Dear colleague,

For each spin direction, a circle of radius $R$ in a perpendicular field $B$ contains a total weight $eBR^2/2\hbar$ of orbitals of the lowest Landau level, whatever the effective mass. I derive this for you from the wavefunctions of the symmetric gauge and then evaluate it for a model of your InGaAs disc.

## 1. Premises and conventions

The results hold under the following premises.

1. The electrons move in an unbounded $xy$ plane, in one subband with an isotropic parabolic dispersion of effective mass $M$.
2. They have charge $-e$, with $e>0$. They do not interact with one another and feel no disorder or confining potential. The disc is a circle drawn in this plane about the origin.
3. The field is uniform, of magnitude $B>0$, and points along the positive normal to the plane, so that $\partial_xA_y-\partial_yA_x=B$.
4. One spin direction is considered. Its Zeeman energy is a constant, which I drop, and every count below is per spin direction.

I use SI units and the symmetric gauge,

$$\mathbf A=\frac B2\,(-y,\;x).$$

The magnetic length and the cyclotron frequency are

$$\ell=\sqrt{\frac{\hbar}{eB}},\qquad \omega_c=\frac{eB}{M}.$$

With the kinetic momentum $\boldsymbol\pi=\mathbf p+e\mathbf A$, the Hamiltonian is

$$H=\frac{\pi_x^2+\pi_y^2}{2M},\qquad \pi_x=-i\hbar\,\partial_x-\frac{\hbar y}{2\ell^2},\qquad \pi_y=-i\hbar\,\partial_y+\frac{\hbar x}{2\ell^2}. \tag{1}$$

By $L_z=xp_y-yp_x$ I mean the canonical angular momentum about the normal, which generates rotations about the origin. Apart from this subscript, the letter $z$ denotes the complex coordinate defined in section 3.

## 2. Two independent oscillators

In the commutator of the two kinetic momenta, each derivative acts once on the coordinate in the other operator. The two contributions are equal and add to

$$[\pi_x,\pi_y]=-\frac{i\hbar^2}{\ell^2}. \tag{2}$$

Since this is a constant, the two components combine into a ladder operator,

$$a=\frac{\ell}{\sqrt2\,\hbar}\,(\pi_x-i\pi_y),\qquad [a,a^\dagger]=\frac{\ell^2}{2\hbar^2}\,2i\,[\pi_x,\pi_y]=1 .$$

Multiplying out with (2) gives $a^\dagger a=\ell^2(\pi_x^2+\pi_y^2)/2\hbar^2-\tfrac12$. Because $\hbar^2/M\ell^2=\hbar\omega_c$, the Hamiltonian becomes

$$H=\hbar\omega_c\left(a^\dagger a+\tfrac12\right). \tag{3}$$

Motion in a plane has two canonical pairs, and (3) uses one of them. For the other I take the guiding-centre coordinates

$$X=x-\frac{\ell^2}{\hbar}\pi_y,\qquad Y=y+\frac{\ell^2}{\hbar}\pi_x . \tag{4}$$

From (2) and $[x,\pi_x]=[y,\pi_y]=i\hbar$ you find

$$[X,\pi_x]=i\hbar-\frac{\ell^2}{\hbar}\,\frac{i\hbar^2}{\ell^2}=0,\qquad [Y,\pi_y]=i\hbar-\frac{\ell^2}{\hbar}\,\frac{i\hbar^2}{\ell^2}=0,$$

while $[X,\pi_y]$ and $[Y,\pi_x]$ vanish term by term. Thus $X$ and $Y$ commute with $H$ and are constants of the motion. As $X$ commutes with $\pi_x$, their mutual commutator reduces to

$$[X,Y]=[X,y]=-\frac{\ell^2}{\hbar}\,[\pi_y,y]=i\ell^2 .$$

They therefore supply a second ladder operator,

$$b=\frac{X+iY}{\sqrt2\,\ell},\qquad [b,b^\dagger]=\frac{-2i\,[X,Y]}{2\ell^2}=1,$$

which commutes with both $a$ and $a^\dagger$. Multiplying out gives $b^\dagger b=(X^2+Y^2-\ell^2)/2\ell^2$. The squared distance of the guiding centre from the origin, and by (4) that of the electron from the guiding centre, are then

$$X^2+Y^2=\ell^2\,(2b^\dagger b+1),\qquad (x-X)^2+(y-Y)^2=\ell^2\,(2a^\dagger a+1). \tag{5}$$

So the $a$ oscillator fixes the energy and the size of the cyclotron orbit, and the $b$ oscillator fixes how far from the origin that orbit is centred.

## 3. Complex coordinates and angular momentum

I define

$$z=x-iy=re^{-i\varphi},\qquad \bar z=x+iy,$$

where $r$ and $\varphi$ are the polar coordinates. The corresponding derivatives are

$$\partial=\frac{\partial}{\partial z}=\tfrac12(\partial_x+i\partial_y),\qquad \bar\partial=\frac{\partial}{\partial\bar z}=\tfrac12(\partial_x-i\partial_y),$$

so that $\partial z=\bar\partial\bar z=1$ and $\partial\bar z=\bar\partial z=0$. Inserting (1) into (4) gives $X=x/2+i\ell^2\partial_y$ and $Y=y/2-i\ell^2\partial_x$. The four ladder operators then read

$$a=-i\sqrt2\,\ell\left(\bar\partial+\frac{z}{4\ell^2}\right),\qquad a^\dagger=-i\sqrt2\,\ell\left(\partial-\frac{\bar z}{4\ell^2}\right),$$

$$b=\sqrt2\,\ell\left(\partial+\frac{\bar z}{4\ell^2}\right),\qquad b^\dagger=\sqrt2\,\ell\left(\frac{z}{4\ell^2}-\bar\partial\right). \tag{6}$$

In forming the number operators, the product rule gives a constant term wherever a derivative passes its own variable:

$$a^\dagger a=-2\ell^2\partial\bar\partial+\frac{z\bar z}{8\ell^2}-\frac12+\frac12\left(\bar z\bar\partial-z\partial\right),$$

$$b^\dagger b=-2\ell^2\partial\bar\partial+\frac{z\bar z}{8\ell^2}-\frac12-\frac12\left(\bar z\bar\partial-z\partial\right).$$

Since $\partial_\varphi z=-iz$ and $\partial_\varphi\bar z=i\bar z$, the chain rule gives $L_z=-i\hbar\,\partial_\varphi=\hbar(\bar z\bar\partial-z\partial)$. Subtracting the two number operators therefore yields

$$L_z=\hbar\,(a^\dagger a-b^\dagger b). \tag{7}$$

The position itself follows from the combinations of (6) in which the derivatives cancel:

$$z=\sqrt2\,\ell\,(b^\dagger+ia),\qquad \bar z=\sqrt2\,\ell\,(b-ia^\dagger). \tag{8}$$

## 4. The states $|n,m\rangle$

Write any wavefunction as $\psi=P(z,\bar z)\,g$, with

$$g=e^{-|z|^2/4\ell^2}.$$

This is no restriction, because $g$ has no zeros. Using $\partial g=-\bar zg/4\ell^2$ and $\bar\partial g=-zg/4\ell^2$ in (6), you obtain the action of each operator on the prefactor:

$$a\,(Pg)=-i\sqrt2\,\ell\;g\,\bar\partial P,\qquad a^\dagger(Pg)=\frac{i}{\sqrt2\,\ell}\;g\,(\bar z-2\ell^2\partial)P,$$

$$b\,(Pg)=\sqrt2\,\ell\;g\,\partial P,\qquad b^\dagger(Pg)=\frac{1}{\sqrt2\,\ell}\;g\,(z-2\ell^2\bar\partial)P. \tag{9}$$

A state annihilated by both $a$ and $b$ has $\bar\partial P=\partial P=0$, so $P$ is constant. Since $\int g^2\,d^2r=2\pi\ell^2$, the normalised state of this kind is, up to a phase,

$$\psi_{00}=\frac{g}{\sqrt{2\pi\ell^2}} .$$

Calling it $|0,0\rangle$, I define

$$|n,m\rangle=\frac{(a^\dagger)^n\,(b^\dagger)^m}{\sqrt{n!\,m!}}\,|0,0\rangle,\qquad n,m=0,1,2,\dots \tag{10}$$

The commutator $[a,a^\dagger]=1$ implies $a(a^\dagger)^n=(a^\dagger)^na+n(a^\dagger)^{n-1}$, and the same holds for $b$. It follows that (10) is normalised and is an eigenstate of $a^\dagger a$ and $b^\dagger b$ with eigenvalues $n$ and $m$. States with different labels are orthogonal, since they belong to different eigenvalues of a Hermitian operator. Applying (9) repeatedly gives the wavefunctions

$$\psi_{nm}=\frac{i^n\,g}{\sqrt{2\pi\ell^2\,n!\,m!\,(2\ell^2)^{n+m}}}\;(\bar z-2\ell^2\partial)^n\,z^m . \tag{11}$$

To see that no state is missing, note that the polynomial in (11) is $\bar z^nz^m$ plus terms of lower degree. By induction on the degree, finite combinations of the $\psi_{nm}$ give every polynomial in $x$ and $y$ multiplied by $g$. These include all products of a Hermite function of $x$ and one of $y$, which are complete among square-integrable functions on the plane. The states (10) are therefore a complete orthonormal basis.

Equations (3), (5) and (7) now give three eigenvalue equations:

$$H\,|n,m\rangle=\hbar\omega_c\left(n+\tfrac12\right)|n,m\rangle,$$

$$L_z\,|n,m\rangle=\hbar\,(n-m)\,|n,m\rangle,$$

$$(X^2+Y^2)\,|n,m\rangle=(2m+1)\,\ell^2\,|n,m\rangle . \tag{12}$$

The energy does not contain $m$, so this index labels the degenerate orbitals of Landau level $n$. Within that level the angular momentum runs from $n\hbar$ downwards without limit.

For the distance of the electron from the origin, multiply the two expressions (8):

$$r^2=z\bar z=2\ell^2\left(b^\dagger b+aa^\dagger+iab-ia^\dagger b^\dagger\right).$$

The last two terms change both $n$ and $m$ by one and have no diagonal elements. With $aa^\dagger=a^\dagger a+1$, the rest gives

$$\langle n,m|\,r^2\,|n,m\rangle=2\ell^2\,(n+m+1). \tag{13}$$

This is the sum of the two squared distances in (5), namely $(2m+1)\ell^2$ and $(2n+1)\ell^2$. Each of those has a sharp value in $|n,m\rangle$, whereas (13) is a mean, because the off-diagonal terms of $r^2$ do not annihilate the state.

## 5. The lowest level consists of analytic functions

For a normalised state, (3) gives

$$\langle H\rangle=\tfrac12\hbar\omega_c+\hbar\omega_c\,\|a\psi\|^2 .$$

A state thus belongs to the lowest level if and only if $a\psi=0$. By (9) this is the condition $\bar\partial P=0$, which is the pair of Cauchy–Riemann equations for $P$ as a function of $z$. It holds throughout the plane, so

$$\psi=f(z)\,e^{-|z|^2/4\ell^2},\qquad z=x-iy, \tag{14}$$

where $f$ is any entire function for which $\psi$ is square-integrable. The sign in $z=x-iy$ is fixed by the negative charge and the direction of the field. Reversing the field turns (1) into its complex conjugate, and the lowest-level prefactors are then analytic in $x+iy$.

On the function $f$, the guiding-centre operators (9) act as

$$b^\dagger:\;f\mapsto\frac{z}{\sqrt2\,\ell}\,f,\qquad b:\;f\mapsto\sqrt2\,\ell\,\frac{df}{dz}.$$

Each step up the $m$ ladder multiplies by $z$, and the basis of the lowest level consists of the monomials

$$\phi_m\equiv\psi_{0m}=\frac{z^m\,e^{-|z|^2/4\ell^2}}{\sqrt{2\pi\ell^2\,m!\,(2\ell^2)^m}} . \tag{15}$$

Expanding a lowest-level state in the $\phi_m$ is therefore the same as expanding $f$ in its Taylor series. The angular factor $e^{-im\varphi}$ of $z^m$ gives $L_z=-m\hbar$, in agreement with (12).

## 6. Where the orbitals lie

Introduce the scaled area

$$s=\frac{r^2}{2\ell^2},$$

for which a thin annulus has area $2\pi r\,dr=2\pi\ell^2\,ds$. The probability density of (15) is

$$|\phi_m|^2=\frac{1}{2\pi\ell^2}\,\frac{s^me^{-s}}{m!}, \tag{16}$$

and Euler's integral $\int_0^\infty s^me^{-s}\,ds=m!$ confirms its normalisation. For $m=0$ the maximum is at the origin. For $m\ge1$ the logarithmic derivative

$$\frac{d}{dr}\ln|\phi_m|^2=\frac{2m}{r}-\frac{r}{\ell^2}$$

changes sign once, from positive to negative. In both cases the density peaks at

$$r_m=\ell\sqrt{2m}. \tag{17}$$

For $m\ge1$ the second derivative of the logarithm at the peak is $-2m/r_m^2-1/\ell^2=-2/\ell^2$. Each of these orbitals is thus a ring whose width, measured by the curvature at its crest, is that of the Gaussian $\exp[-(r-r_m)^2/\ell^2]$, independent of $m$.

You can attach three radii to one orbital. The density per unit area peaks at $\ell\sqrt{2m}$. The probability per unit radius, $2\pi r|\phi_m|^2$, has one more power of $r$ and peaks at $\ell\sqrt{2m+1}$, which is the guiding-centre radius of (12). The root-mean-square radius from (13) is $\ell\sqrt{2m+2}$. With any of the three definitions, the circles of successive orbitals enclose an annulus of area $2\pi\ell^2$, threaded by the flux

$$2\pi\ell^2B=\frac he .$$

There is one orbital for each flux quantum $h/e$.

## 7. The filled level

Now put $N$ electrons of the same spin into the lowest level. By the Pauli principle they occupy different orbitals, and by (13) the choice $m=0,1,\dots,N-1$ has the smallest total mean square radius. Its wavefunction is the Slater determinant

$$\Psi_N=\frac{1}{\sqrt{N!}}\,\det\left[\phi_{k-1}(\mathbf r_j)\right]_{j,k=1}^N .$$

All entries of row $j$ share the Gaussian of electron $j$, and all entries of column $k$ share the normalisation constant of orbital $k-1$. Taking these factors out leaves the Vandermonde determinant $\det[z_j^{\,k-1}]$.

This determinant is a homogeneous polynomial of degree $0+1+\dots+(N-1)=N(N-1)/2$. It vanishes whenever two coordinates coincide, since two rows are then equal. It is therefore divisible by every difference $z_k-z_j$ with $j<k$, and hence by their product. That product has the same degree, so the quotient is a constant. The monomial $z_2z_3^2\cdots z_N^{N-1}$ has coefficient 1 in the determinant, where it comes from the diagonal, and coefficient 1 in the product, where it comes from taking $z_k$ in every factor. The constant is thus 1, and

$$\Psi_N=C_N\prod_{j<k}(z_k-z_j)\;\exp\left(-\sum_{j=1}^N\frac{|z_j|^2}{4\ell^2}\right), \tag{18}$$

$$C_N=\left[N!\,\prod_{m=0}^{N-1}2\pi\ell^2\,m!\,(2\ell^2)^m\right]^{-1/2}.$$

Adding the one-electron eigenvalues (12), the state has energy $N\hbar\omega_c/2$ and angular momentum $-\hbar N(N-1)/2$.

Its number density is

$$\rho_N(\mathbf r)=N\int|\Psi_N(\mathbf r,\mathbf r_2,\dots,\mathbf r_N)|^2\,d^2r_2\cdots d^2r_N .$$

Expand $\Psi_N$ and its conjugate as sums over permutations. By orthonormality, a pair of permutations contributes if they assign the same orbitals to electrons $2,\dots,N$, and gives zero otherwise. Such a pair also assigns the same orbital to electron 1. Each orbital takes that first place in $(N-1)!$ permutations, and $N\,(N-1)!/N!=1$. The density is therefore the sum of the orbital densities (16):

$$\rho_N(r)=\frac{Q_N(s)}{2\pi\ell^2},\qquad Q_N(s)=e^{-s}\sum_{m=0}^{N-1}\frac{s^m}{m!}. \tag{19}$$

As $N\to\infty$ at fixed $r$, the sum tends to $e^s$. The completely filled level consequently has the uniform density

$$\rho_\infty=\frac{1}{2\pi\ell^2}=\frac{eB}{h}. \tag{20}$$

For finite $N$, differentiate (19). The terms cancel in pairs except for the last, and integrating back from infinity expresses $Q_N$ through the upper incomplete gamma function:

$$\frac{dQ_N}{ds}=-\frac{s^{N-1}e^{-s}}{(N-1)!},\qquad Q_N(s)=\frac{1}{(N-1)!}\int_s^\infty t^{N-1}e^{-t}\,dt=\frac{\Gamma(N,s)}{(N-1)!}. \tag{21}$$

Since $Q_N(0)=1$, the density equals $\rho_\infty$ at the centre and falls monotonically outwards.

To locate the edge, let $R_N=\ell\sqrt{2N}$, the radius of a circle that holds $N$ electrons at the density (20). It corresponds to $s=N$. The inequality $s^m\le(s/N)^NN^m$ holds for $s<N$ and $m\ge N$, and also for $s>N$ and $m<N$. Apply it in the first case to $1-Q_N=e^{-s}\sum_{m\ge N}s^m/m!$, and in the second to the sum in (19). As any part of the series $\sum_mN^m/m!$ is less than $e^N$, both quantities are bounded by $(s/N)^Ne^{N-s}$. With $u=r/R_N$, so that $s=Nu^2$, and with $\ln u\le u-1$, the logarithm of this bound obeys

$$N\,(2\ln u+1-u^2)\le-N(1-u)^2=-\frac{(r-R_N)^2}{2\ell^2}.$$

Hence

$$1-\frac{\rho_N}{\rho_\infty}\le e^{-(r-R_N)^2/2\ell^2}\quad(r<R_N),\qquad \frac{\rho_N}{\rho_\infty}\le e^{-(r-R_N)^2/2\ell^2}\quad(r>R_N). \tag{22}$$

The state (18) is a circular droplet of radius $R_N$ and interior density $1/2\pi\ell^2$. The fall to zero takes place within a few magnetic lengths of $R_N$, however large $N$ is.

## 8. Counting the orbitals in a disc

The rim of a disc of radius $R$ lies at $s=N_\phi$, where

$$N_\phi=\frac{R^2}{2\ell^2}=\frac{eBR^2}{2\hbar}=\frac{\pi R^2B}{h/e} \tag{23}$$

is the number of flux quanta through it. By (16) and (21), orbital $m$ lies inside the disc with probability

$$w_m=\int_0^{N_\phi}\frac{s^me^{-s}}{m!}\,ds=1-Q_{m+1}(N_\phi). \tag{24}$$

The integrands are non-negative, so you may sum over $m$ under the integral, where the exponential series gives 1:

$$\sum_{m=0}^\infty w_m=\int_0^{N_\phi}ds=N_\phi . \tag{25}$$

This is the result with which I began. It is also the mean number of electrons inside the circle when the level is completely filled, and it need not be an integer.

A whole-number count requires a rule for when an orbital is inside. With $\lfloor\cdot\rfloor$ for the integer part, and with $m$ starting at zero, the three radii of section 6 give:

- density peak within the disc, $m\le N_\phi$: $\lfloor N_\phi\rfloor+1$ orbitals;
- guiding-centre radius within the disc, $m+\tfrac12\le N_\phi$: $\lfloor N_\phi+\tfrac12\rfloor$ orbitals;
- root-mean-square radius within the disc, $m+1\le N_\phi$: $\lfloor N_\phi\rfloor$ orbitals.

Each count differs from $N_\phi$ by at most one. None contains the effective mass, which enters through $\omega_c$ in the energies and is absent from the wavefunctions (11).

## 9. Your disc

I represent your InGaAs disc by a circle of radius $R$ = 100 nm in the model layer of section 1, at $B$ = 4 T. To set an energy scale I assume an effective mass of 0.05 times the free-electron mass. The resulting level spacing, $\hbar\omega_c$ = 9.26 meV, belongs to this model, and the remaining numbers are independent of that assumption.

The magnetic length is $\ell$ = 12.8 nm, and the filled level has the density $\rho_\infty$ = 9.67 × 10¹⁰ cm⁻². Equation (23) gives $N_\phi$ = 30.39. Equations (17), (13) and (24) place the orbitals as follows.

| $m$ | Peak radius (nm) | Root-mean-square radius (nm) | Weight $w_m$ inside |
|---|---|---|---|
| 0 | 0 | 18.1 | 1.000 |
| 10 | 57.4 | 60.2 | 1.000 |
| 20 | 81.1 | 83.1 | 0.970 |
| 29 | 97.7 | 99.4 | 0.552 |
| 30 | 99.4 | 101.0 | 0.480 |
| 31 | 101.0 | 102.6 | 0.409 |
| 40 | 114.7 | 116.2 | 0.038 |

The orbital $m=30$ has its peak inside the rim and its root-mean-square radius outside, so the counting rules differ over this one orbital.

Filling the $N$ = 30 orbitals whose root-mean-square radius lies inside gives the state (18), with $R_N$ = 99.4 nm and an angular momentum of −435 $\hbar$. By (19), its density relative to $\rho_\infty$ is 1.000 at $r$ = 50 nm, 0.984 at 80 nm, 0.448 at the rim and 0.012 at 120 nm. Summing (24) over the occupied orbitals puts, on average, 28.0 of these electrons inside the circle. The tails of all the higher orbitals supply the remaining weight of 2.4 in (25).

Compared with the uniform density $\rho_\infty$ of the completely filled level, the density (19) of the $N$ = 30 electrons at $B$ = 4 T is practically the same in the interior and falls to zero within a few magnetic lengths of the rim at $R$ = 100 nm. The figure also shows three of the orbital densities (16) that add up to this profile: the central orbital $m=0$, the ring $m=10$ and the outermost occupied ring $m=29$. The last peaks at 97.7 nm and straddles the rim, so only 0.552 of its weight lies inside.

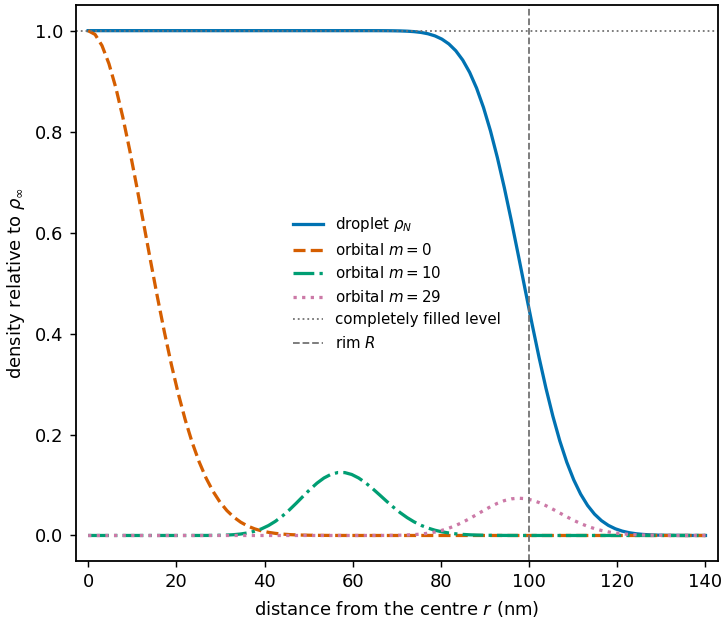

For each spin direction, your disc therefore holds a total orbital weight of **30.4** in the lowest Landau level. In whole orbitals this is **30** by the root-mean-square radius, 30 by the guiding-centre radius and 31 by the position of the density peak.

With best wishes